\section*{When does diffusion across a stagnant gap set the exposure time in spatial ALD?}

\textbf{Question.} I want to dose a bulky hafnium amide with low vapour pressure in an atmospheric-pressure spatial reactor. The injector face sits 0.2 mm above the substrate and the gas between them is stagnant. The precursor must first diffuse across the gap and then react on a surface that is filling up. Can I add a diffusion time and a reaction time? How does the sum scale with gap, diffusivity, reactivity, concentration and target coverage, and where does one part overtake the other?

\bigskip
\textbf{Answer.} Yes, the two times add when the gas profile is quasi-steady. The transport part grows linearly with the coverage $q$ and the kinetic part as $\ln[1/(1-q)]$, the logarithm of the inverse empty fraction, so the target coverage helps to decide which one is larger.

\subsection*{Model and sum rule}

Let $z$ run from the substrate ($z=0$) to the injector face ($z=d$), where the precursor concentration is held at $c_0$. The precursor is dilute, its diffusivity $D$ is constant, and transport is one-dimensional. The surface takes up at most $N_s$ molecules per area, irreversibly. At coverage $q$ (a fraction of $N_s$, initially zero) the uptake velocity is $k(1-q)$. With $c_s$ the concentration at the surface, a quasi-steady profile carries the same flux $J$ through gas and surface:
\begin{equation}
J=\frac{D(c_0-c_s)}{d}=k(1-q)\,c_s
\quad\Rightarrow\quad
J=\frac{c_0}{\dfrac{d}{D}+\dfrac{1}{k(1-q)}} .
\end{equation}
The two resistances are in series. Since $N_s\,dq/dt=J$, integrating $dt=N_s\,dq/J$ gives
\begin{equation}
t=\frac{N_s}{c_0}\left[\frac{q\,d}{D}+\frac1k\ln\frac1{1-q}\right]\equiv t_D+t_K .
\label{sum}
\end{equation}

\subsection*{Dimensional analysis}

Count molecules as a dimension beside length and time. The six quantities $t,N_s,c_0,d,D,k$ then form three groups, and $q$ is a fourth:
\begin{equation}
\tau=\frac{k c_0 t}{N_s},\qquad B=\frac{kd}{D},\qquad \sigma=\frac{c_0 d}{N_s}.
\end{equation}
Here $\sigma$ compares the gas stored in the gap with the surface capacity. It drops out of the quasi-steady result,
\begin{equation}
\tau=Bq+\ln\frac1{1-q}.
\label{tau}
\end{equation}
Within this premise $t\propto N_s/c_0$, so neither $N_s$ nor $c_0$ can shift the balance between the two parts.

\subsection*{Small and large $d$, $D$ and $k$}

Define $\Lambda(q)=q^{-1}\ln[1/(1-q)]$, which rises from 1 at $q\to0$ without bound as $q\to1$. Then $t_D/t_K=B/\Lambda$, and
\begin{equation}
t=t_K\left(1+\frac{B}{\Lambda}\right)=t_D\left(1+\frac{\Lambda}{B}\right).
\end{equation}
The first form suits small $d$, large $D$ or small $k$: the leading time is independent of $d$ and $D$. The second suits large $d$, small $D$ or large $k$: the leading time is independent of $k$. The correction equals the leading term at $B=\Lambda$, hence at
\begin{equation}
d_*=\frac{\Lambda D}{k},\qquad D_*=\frac{kd}{\Lambda},\qquad k_*=\frac{\Lambda D}{d}.
\end{equation}
The local exponents follow by differentiation at fixed $q$:
\begin{equation}
\frac{\partial\ln t}{\partial\ln d}=-\frac{\partial\ln t}{\partial\ln D}=\frac{B}{B+\Lambda},\qquad
\frac{\partial\ln t}{\partial\ln k}=-\frac{\Lambda}{B+\Lambda}.
\end{equation}

\subsection*{Small and large coverage}

For small $q$, expanding the logarithm gives
\begin{equation}
\tau=(1+B)q+\tfrac12q^2+O(q^3).
\end{equation}
Near saturation put $u=1-q$:
\begin{equation}
\tau=B+\ln\frac1u-Bu .
\end{equation}
As $u\to0$, each further tenfold reduction of the empty fraction costs $N_s\ln 10/(c_0k)$, whatever the gap.

For $B>1$ there are two crossovers in coverage. The instantaneous resistances are equal at $q_r=1-1/B$. The accumulated times are equal later, at the nonzero root of $1-q=e^{-Bq}$:
\begin{equation}
q_*=1+\frac{W(-Be^{-B})}{B},
\end{equation}
where $W$ is the principal branch of the Lambert function, $We^W=x$. For large $B$, $1-q_*\simeq e^{-B}$; just above $B=1$, $q_*\simeq2(B-1)$. For $B\le1$ the kinetic time is the larger at every $0<q<1$.

\subsection*{Coverage at a fixed dwell time}

For small $B$ at fixed $\tau$, inserting the zeroth-order coverage into $1-q=e^{-\tau+Bq}$ gives
\begin{equation}
q=(1-e^{-\tau})(1-Be^{-\tau})+O(B^2).
\end{equation}
For large $B$ use $s=\tau/B=c_0Dt/(N_sd)$. At fixed $s<1$,
\begin{equation}
q=s-\frac1B\ln\frac1{1-s}+O(B^{-2}).
\end{equation}
At $s=1$, where diffusion alone would complete the layer, \eqref{tau} gives an empty fraction $W(B)/B$.

\subsection*{What limits the concentration scaling}

Now drop the quasi-steady premise. Multiply $\partial_tc=D\,\partial_z^2c$ by $d-z$ and integrate over the gap:
\begin{equation}
\frac{dM}{dt}=D(c_0-c_s)-dJ,\qquad M=\int_0^d(d-z)\,c\,dz .
\end{equation}
Integrate in time with $J=N_s\dot q=k(1-q)c_s$. For an initially empty gap,
\begin{equation}
t=t_D+t_K+\frac{M(t)}{Dc_0},\qquad 0\le\frac{M(t)}{Dc_0}\le\frac{d^2}{2D}.
\label{exact}
\end{equation}
The bounds hold because $0\le c\le c_0$ by the maximum principle. For $\sigma\to0$ at fixed $B$ and $0<q<1$, the profile becomes linear and $c_s/c_0=1/[1+B(1-q)]$, so the leading delay is
\begin{equation}
\delta t=\frac{d^2}{6D}\left[1+\frac{2}{1+B(1-q)}\right].
\end{equation}
The sum rule is thus the small-$c_0$ limit. The upper bound on the delay equals $t_D+t_K$ at
\begin{equation}
c_\times=\frac{2N_s}{d}\left[q+\frac1B\ln\frac1{1-q}\right],
\end{equation}
and above $c_\times$ the bound no longer secures $t\propto1/c_0$.

\subsection*{Numbers for the 0.2 mm gap}

The gap and the total pressure of 1 atm are given. The rest is an assumed model of a bulky hafnium amide: temperature 473 K, molecular mass 410 amu, partial pressure 5 Pa at the injector face, $D=$ 0.1 cm$^2$/s, $N_s=$ 2.5 nm$^{-2}$, and reaction probability $s_0=$ 0.005 on the empty surface. I take $c_0=p_0/(k_BT)$ and $k=s_0\bar v/4$, with $\bar v=\sqrt{8k_BT/(\pi m)}$ for a Maxwellian gas at the surface. This gives $k=$ 0.195 m/s, $N_s/c_0=$ 3.27 mm and $B=$ 3.91.

\begin{center}
\begin{tabular}{ccccc}
$q$ & $t_D$ (ms) & $t_K$ (ms) & $t_D+t_K$ (ms) & $\delta t$ (ms)\\ \hline
0.5 & 32.7 & 11.6 & 44.2 & 1.12\\
0.9 & 58.8 & 38.5 & 97.3 & 1.63\\
0.99 & 64.7 & 77.0 & 142 & 1.95
\end{tabular}
\end{center}

The resistances cross at $q_r=$ 0.744 and the accumulated times at $q_*=$ 0.978. Transport therefore takes the larger share of the time to $q=$ 0.9, and kinetics the larger share to $q=$ 0.99.

The crossover of the accumulated times at $q_*$ is plotted here against the inverse empty fraction $1/(1-q)$, with the gap held at 0.2 mm, $D$ at 0.1 cm$^2$/s, $k$ at 0.195 m/s and $N_s/c_0$ at 3.27 mm. On the logarithmic axis $t_K$ is a straight line, while $t_D$ levels off towards 65.3 ms. The kinetic part therefore overtakes the transport part, and close to saturation it accounts for nearly all further growth of the sum.

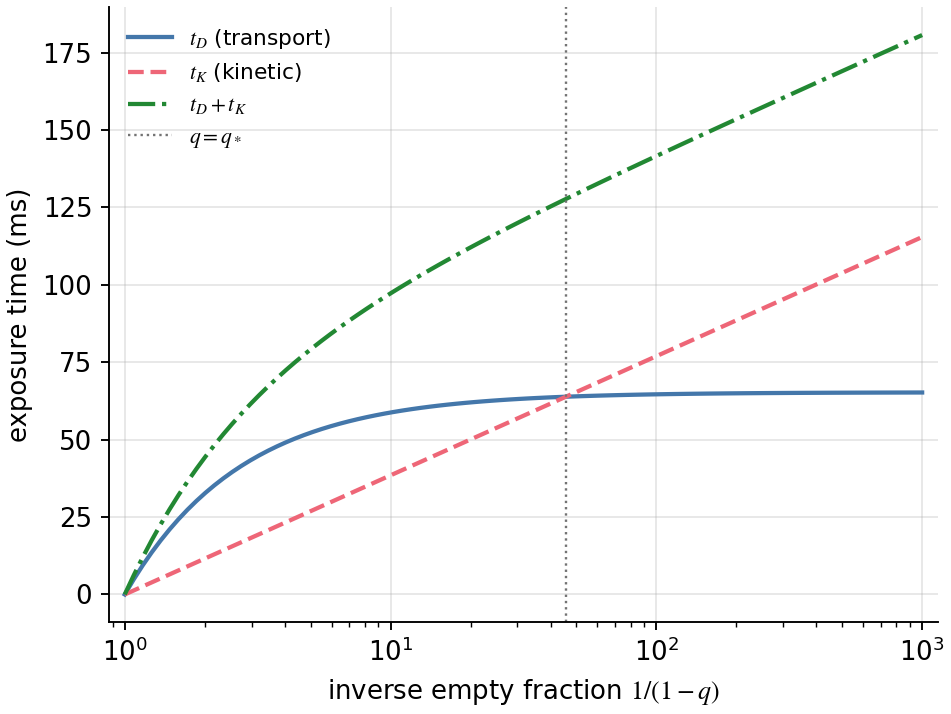

For the target $q=$ 0.99:
\begin{itemize}
\item The crossover gap is $d_*=$ 0.238 mm, and the local exponent of $t$ in $d$ is 0.457.
\item With $D\propto1/P$ for a dilute gas at fixed temperature, and $c_0$ and $k$ held, the crossover total pressure is 1.19 atm.
\item The concentration $c_\times$ corresponds to a partial pressure of 354 Pa, above the assumed 5 Pa.
\end{itemize}

A dwell of 65.3 ms, which would fill the layer if diffusion were the sole resistance, leaves a fraction 0.304 empty in the quasi-steady model. Near saturation, each further tenfold reduction of the empty fraction costs 38.5 ms, and narrowing the gap does not reduce that cost.